**An InAsSb resonant-cavity photodiode read backwards**

**Exercise.** An InAsSb absorber of thickness d lies between a lossless front mirror (R₁) and an AlAsSb/GaSb back mirror (R₂). Two devices differ by a quarter wave in the GaSb spacer before the absorber. At λ = 4000 nm one is on resonance (efficiency η₊), the other at antiresonance (η₋). Data made for the exercise and rounded: η₊ = 0.80, η₋ = 0.158, R₁ = 0.30. Independent standard errors: 0.01 relative in each η, 0.005 absolute in R₁. Find R₂ and the absorption coefficient α.

**Beside the premises.** Incidence is normal. R₁ and R₂ are power reflectances, α acts on power, and A = e^(−αd). Only the absorber absorbs between the mirrors, and each absorbed photon yields one collected electron. The index is n = √ε∞, with the compiled GaSb value ε∞ = 14.4 (300 K, Rakita 2019); the InAsSb is assumed to match it. The design has d = λ/n = 1050 nm, taken as free of error.

**Beside the numerator.** Per unit forward flux, the first pass absorbs 1 − A. The reflected wave starts with R₂A and loses the same fraction. The sum is (1 − A)(1 + R₂A).

**Beside the denominator.** Each round trip multiplies the field by ±q, where q = √(R₁R₂) A. Summing the geometric series gives

η± = (1 − R₁)(1 + R₂A)(1 − A)/(1 ∓ q)².

**Beside α.** Interference multiplies the absorption in a thin layer by

S = 1 + [2√R₂/(1 + R₂)] cos θ · sin(kd)/(kd),

with k = 2πn/λ, θ the phase between the two waves at mid-layer, and decay across the layer ignored. S lies between 0 and 2. For R₂ = 1 and αd ≪ 1, energy balance puts the same S into the round-trip loss, so α becomes Sα. Here kd = 2π, hence S = 1 in both devices.

**Beside the inversion.** With s = √(η₊/η₋), q = (s − 1)/(s + 1) = 0.385. Define

Q = R₂A² = q²/R₁ = 0.493,
K = η₊(1 − q)²/(1 − R₁) = 0.433.

Then K = (1 − A)(1 + Q/A), or

A² + (K + Q − 1)A − Q = 0.

The left side is −Q at A = 0 and K at A = 1, so one root lies between: A = 0.740. Thus αd = −ln A = 0.301 and R₂ = Q/A² = 0.900.

**Beside the errors.** Let ε± = δη±/η±, ρ = δR₁ and x = αd. To first order:

δln Q = (1 − q²)(ε₊ − ε₋)/(2q) − ρ/R₁
δln K = [(1 − q)ε₊ + (1 + q)ε₋]/2 + ρ/(1 − R₁)
δx = (1 − A)[(1 + R₂A) δln K − R₂A δln Q]/[A(1 + R₂)]
δR₂/R₂ = δln Q + 2δx

Numerically,

δx = (−0.0416)ε₊ + (0.349)ε₋ + (0.850)ρ
δR₂/R₂ = (1.02)ε₊ + (−0.409)ε₋ + (−1.63)ρ

Adding independent terms in quadrature:

**α = 2850 ± 52 cm⁻¹, R₂ = 0.900 ± 0.012.**

The largest contribution comes from R₁ for α, and from η₊ for R₂.

**Beside the maximum.** At fixed R₂ and A, the derivative of η₊ with respect to R₁ has the sign of √Q − √R₁. The maximum is therefore at R₁ = Q = R₂e^(−2αd), the number already found. There

η₊ = (1 − A)(1 + R₂A)/(1 − R₂A²) = 0.854,

which would equal 1 for R₂ = 1.

The plot below shows η₊ and η₋ against R₁, with R₂ = 0.900 and A = 0.740 held fixed, and the two given efficiencies as points. From a common value at R₁ = 0, the resonant efficiency rises to a broad maximum at R₁ = 0.493, while the antiresonant one only falls.

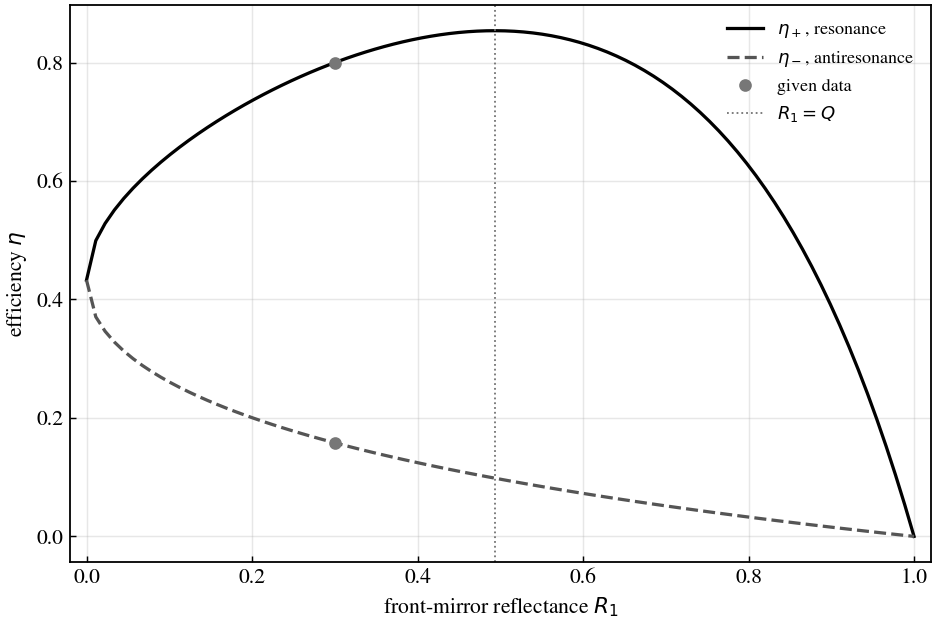

